# Incomplete ionisation and the unipolar limit of a drift region

A deep dopant serves a drift region unequally in its two states. In the on-state some dopants are neutral and supply no carrier. In the blocking state the carriers are gone, every dopant is charged, and the full doping density shapes the field. Blocking therefore fixes the doping, and conduction has to manage with fewer carriers than dopants. For an acceptor-doped layer the specific on-resistance becomes

$$
R=\frac{R_0}{2}\left[1+\sqrt{1+\frac{4N}{n_1}}\,\right],\qquad N=\frac{\varepsilon E_c^2}{2qV},\qquad n_1=\frac{N_v}{g}\,e^{-E_a/kT},
$$

where $R_0$ is the value for full ionisation. The derivation follows from the premises below.

## Premises and conventions

Specific resistance means resistance times area. The elementary charge $q$ is positive. The symbols $E(x)$ and $E_c$ denote electric fields, while $E_a$, $E_A$, $E_v$, $E_F$ and $E_g$ denote energies.

1. **Layer.** A p-type layer fills $0<x<W$ between a blocking metal contact at $x=0$ and a heavily doped p-type contact at $x=W$. It has a uniform acceptor density $N$, no donors and permittivity $\varepsilon$. All quantities vary along $x$ alone.
2. **Acceptor.** Each acceptor is either neutral or singly negative. It has one level, at $E_A=E_v+E_a$, where $E_v$ is the valence-band edge. The factor $g$ is the degeneracy of the neutral state divided by that of the ionised state. Excited states are left out, and $E_a$ does not depend on $N$.
3. **Carriers.** Holes are non-degenerate, with effective density of states $N_v$. Electrons are so few that they drop out of the charge balance.
4. **Blocking state.** The bias is static. The mobile hole density is set to zero throughout $0<x<W$, and the potential drop across this layer is $V$. Breakdown occurs when the peak field reaches $E_c$. The thickness is chosen so that the field falls to zero at $x=W$ at the onset of breakdown.
5. **On-state.** The layer is neutral and uniform over its whole thickness and conducts ohmically with hole mobility $\mu$. Contact and substrate resistances are not included.

The reference value $R_0$ belongs to the same layer, with the same $N$, $W$ and $\mu$, but with a hole density equal to $N$. "Unipolar limit" here names the resistance of this triangular-field design at the onset of breakdown.

## Step 1: How many acceptors are ionised?

Let $N^0$ and $N^-$ be the densities of neutral and ionised acceptors, so that $N^0+N^-=N$. The ionised state holds one electron more than the neutral state, and its energy is higher by $E_A$. In thermal equilibrium the grand canonical weights give

$$
\frac{N^0}{N^-}=g\,e^{(E_A-E_F)/kT}.
$$

For non-degenerate holes,

$$
p=N_v\,e^{-(E_F-E_v)/kT}.
$$

Split the exponent with $E_A-E_F=E_a-(E_F-E_v)$ and replace the second exponential by $p/N_v$:

$$
\frac{N^0}{N^-}=g\,e^{E_a/kT}\,\frac{p}{N_v}=\frac{p}{n_1},
\qquad
n_1=\frac{N_v}{g}\,e^{-E_a/kT}.
$$

With $N^0=N-N^-$ this becomes

$$
N^-=\frac{N}{1+p/n_1}.
$$

The density $n_1$ thus has a direct meaning: when $p=n_1$, half of the acceptors are ionised. A deeper level gives a smaller $n_1$.

## Step 2: Why is the depleted layer fully ionised?

A layer under reverse bias is not in equilibrium, so the Fermi level of Step 1 cannot simply be carried over. Rates settle the matter. Let an ionised acceptor capture holes at the rate $c\,p$, and let a neutral acceptor emit its hole at the rate $e_p$. With exchange between the acceptor and the valence band as the sole process,

$$
\frac{dN^0}{dt}=c\,p\,N^- - e_p N^0 .
$$

In equilibrium the right-hand side vanishes. Together with $N^0/N^-=p/n_1$ this gives $e_p=c\,n_1$, which is positive.

In the depleted layer $p=0$, and the rate equation reduces to

$$
\frac{dN^0}{dt}=-e_pN^0,\qquad N^0(t)=N^0(0)\,e^{-e_pt}.
$$

The neutral acceptors empty of holes with the time constant $1/e_p$. If the field changes $e_p$ but leaves it positive and constant in time, the end state is the same. Under static bias $N^0=0$ and $N^-=N$, so the space-charge density is $-qN$, with the full doping density in it.

## Step 3: Blocking fixes the doping and the thickness

The metal is biased positive with respect to the p-type layer, so the field points along $+x$. Gauss's law gives

$$
\frac{dE}{dx}=-\frac{qN}{\varepsilon}.
$$

At the onset of breakdown $E(0)=E_c$, hence

$$
E(x)=E_c-\frac{qN}{\varepsilon}x .
$$

The condition $E(W)=0$ gives $W=\varepsilon E_c/(qN)$. The potential drop is the area under the field:

$$
V=\int_0^W E(x)\,dx=\frac{E_cW}{2}=\frac{\varepsilon E_c^2}{2qN}.
$$

Solved for the two design quantities, this reads

$$
W=\frac{V}{E_c/2},\qquad N=\frac{\varepsilon E_c^2}{2qV}.
$$

The missing holes of the on-state cannot be made up by extra doping at the same $V$ and $E_c$ in this design. The last relation shows that a larger $N$ lowers the blocking voltage.

## Step 4: Neutrality fixes the hole density

In the neutral on-state layer the hole charge balances the charge of the ionised acceptors:

$$
p=N^-=\frac{N}{1+p/n_1}.
$$

Multiply by $1+p/n_1$ and then by $n_1$:

$$
p^2+n_1p-n_1N=0 .
$$

The product of the two roots is $-n_1N$, which is negative. One root is therefore positive and the other negative. The positive one is the hole density:

$$
p=\frac{n_1}{2}\left[\sqrt{1+\frac{4N}{n_1}}-1\right].
$$

## Step 5: The resistance

The conductivity is $q\mu p$, so a uniform layer of thickness $W$ has

$$
R=\frac{W}{q\mu p}.
$$

For the reference, put $p=N$ and insert the results of Step 3:

$$
R_0=\frac{W}{q\mu N}
=\frac{V}{E_c/2}\cdot\frac{1}{q\mu}\cdot\frac{2qV}{\varepsilon E_c^2}
=\frac{4V^2}{\varepsilon\mu E_c^3}.
$$

The ratio of the two resistances is $R/R_0=N/p$. The neutrality condition states that $N/p=1+p/n_1$, so the root from Step 4 can be inserted without dividing by a difference:

$$
\frac{R}{R_0}=1+\frac{p}{n_1}
=1+\frac12\left[\sqrt{1+\frac{4N}{n_1}}-1\right]
=\frac12\left[1+\sqrt{1+\frac{4N}{n_1}}\,\right].
$$

This is the stated result. The correction depends on the single ratio $N/n_1$. The mobility cancels from it because both resistances use the same $\mu$.

## What the correction does to the voltage scaling

The doping depends on $V$, so the correction does too. Define the voltage

$$
V_1=\frac{4NV}{n_1}=\frac{2\varepsilon E_c^2}{q\,n_1}.
$$

The product $NV$ does not contain $V$, so $V_1$ is a constant when $E_c$, $T$ and the material parameters are held fixed. The full resistance is then

$$
R=\frac{2V^2}{\varepsilon\mu E_c^3}\left[1+\sqrt{1+\frac{V_1}{V}}\,\right].
$$

Two limits follow:

- For $V\gg V_1$, the root tends to 1 and $R\to R_0$, which scales as $V^2$. The layer is so lightly doped that nearly all acceptors are ionised.
- For $V\ll V_1$, the root dominates and $R\to R_0\sqrt{N/n_1}$. Since $N\propto 1/V$, this scales as $V^{3/2}$.

The slope between these limits comes from differentiation at fixed $E_c$ and $\mu$. Write $r=\sqrt{1+V_1/V}$. From $r^2=1+V_1/V$,

$$
\frac{dr}{d\ln V}=-\frac{r^2-1}{2r}.
$$

Because $R\propto V^2(1+r)$,

$$
\frac{d\ln R}{d\ln V}=2-\frac{r^2-1}{2r(1+r)}=2-\frac{r-1}{2r}=\frac32+\frac{1}{2r}.
$$

Since $r>1$, the local exponent lies between those of the two limits. Incomplete ionisation raises the resistance by a larger factor at low blocking voltage, where the design calls for heavier doping.

## Is the triangular design the minimum?

Premise 4 chose a field that just reaches zero at $x=W$. Now let the layer be thinner, so that the field at its far end is still $E_c(1-\eta)$, with $0<\eta\le1$. The heavily doped contact ends the field there, and breakdown is still set by the same peak field $E_c$. Let $W_\eta$ and $N_\eta$ be the new thickness and doping, and keep $W$ and $N$ for the triangular design at the same $V$.

The mean field is $E_c(1-\eta/2)$, and the field drop across the layer is $\eta E_c=qN_\eta W_\eta/\varepsilon$. Hence

$$
W_\eta=\frac{V}{E_c(1-\eta/2)}=\frac{W}{2-\eta},
\qquad
N_\eta=\frac{\varepsilon\eta E_c}{qW_\eta}=\eta(2-\eta)\,N .
$$

Steps 4 and 5 apply with these values, at unchanged $\mu$:

$$
R_\eta=\frac{R_0}{\eta(2-\eta)^2}\cdot\frac12\left[1+\sqrt{1+\frac{4\eta(2-\eta)N}{n_1}}\,\right].
$$

At $\eta=1$ this returns $R$. To find the slope there, take the logarithm. The prefactor contributes $-1/\eta+2/(2-\eta)$, which equals 1 at $\eta=1$. The bracket depends on $\eta$ through $\eta(2-\eta)$, whose derivative $2-2\eta$ vanishes at $\eta=1$. Therefore

$$
\left.\frac{d\ln R_\eta}{d\eta}\right|_{\eta=1}=1
$$

for every value of $N/n_1$. A small reduction of $\eta$ below 1 lowers the resistance, so the triangular design is a reference design and not the minimum over all thicknesses.

The two limiting cases show where the minimum lies:

- **Full ionisation**, $N/n_1\to0$. Here $R_\eta/R=1/[\eta(2-\eta)^2]$. Setting the logarithmic derivative to zero gives $2-\eta=2\eta$, so $\eta=2/3$ and $R_\eta/R=27/32$.
- **Strong freeze-out**, $N/n_1\to\infty$ at fixed $\eta$. Here $R_\eta/R=\eta^{-1/2}(2-\eta)^{-3/2}$. The same condition gives $2-\eta=3\eta$, so $\eta=1/2$ and $R_\eta/R=4/(3\sqrt3)$.

## Illustration: aluminium-doped p-type 4H-SiC at 300 K

Take a blocking voltage of 1000 V and the triangular design. The layer is a model of aluminium-doped 4H-SiC with these assumed parameters:

| Assumed parameter | Value |
|---|---|
| relative permittivity $\varepsilon/\varepsilon_0$ | 10 |
| critical field $E_c$ | 2.5 × 10⁶ V/cm |
| hole mobility $\mu$ | 100 cm²/(V s) |
| valence-band density of states $N_v$ | 2.5 × 10¹⁹ cm⁻³ |
| conduction-band density of states $N_c$ | 2 × 10¹⁹ cm⁻³ |
| acceptor ionisation energy $E_a$ | 0.2 eV |
| degeneracy factor $g$ | 4 |

**Design from blocking.** Step 3 gives a thickness $W$ of 8 µm and a doping $N=\varepsilon E_c^2/(2qV)$ of 1.73 × 10¹⁶ cm⁻³.

**Hole density.** The acceptor parameters give $n_1$ = 2.73 × 10¹⁵ cm⁻³, hence $N/n_1$ = 6.33. The positive root of Step 4 is $p$ = 5.64 × 10¹⁵ cm⁻³, so the ionised fraction $p/N$ is 0.326. The Fermi level lies 217 meV above the valence-band edge.

**Check of the carrier premises.** The hole density is below $N_v/100$, in keeping with non-degenerate statistics. For the electrons, use the band gap $E_g$ = 3.26 eV (compiled value, Deguchi 2016, temperature not stated), taken here to apply at 300 K. The mass-action law $np=N_cN_v e^{-E_g/kT}$ then gives $n/p$ = 2.70 × 10⁻⁴⁸, so electrons can be left out of the charge balance.

**Resistance.** With full ionisation, $R_0=4V^2/(\varepsilon\mu E_c^3)$ is 2.89 mΩ cm². The correction factor is

$$
\frac{R}{R_0}=\frac12\left[1+\sqrt{1+\frac{4N}{n_1}}\,\right],
$$

which equals 3.06. The corrected resistance of the model layer is therefore $R$ = 8.86 mΩ cm².

**Scaling.** The voltage $V_1$ is 25.3 kV, and the local exponent $d\ln R/d\ln V$ at the chosen blocking voltage is 1.60. In this model, the design lies nearer to the $V^{3/2}$ law than to the $V^2$ law.

The correction factor $R/R_0$ falls towards 1 as the blocking voltage rises, while at low voltage it approaches $\sqrt{N/n_1}$. At the marked voltage $V_1$ it is still 1.21. The curves hold for the triangular design at 300 K, with $E_c$ and the other material parameters fixed at the values in the table and the doping $N$ set anew by each $V$.

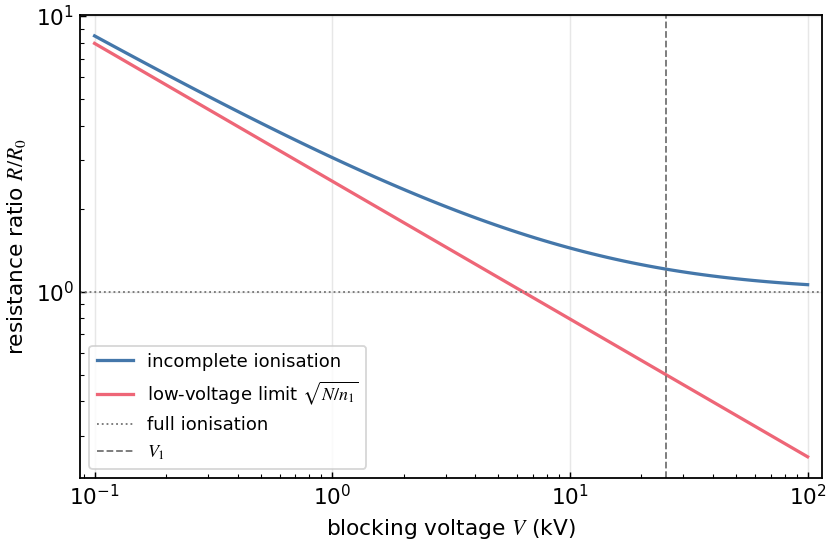

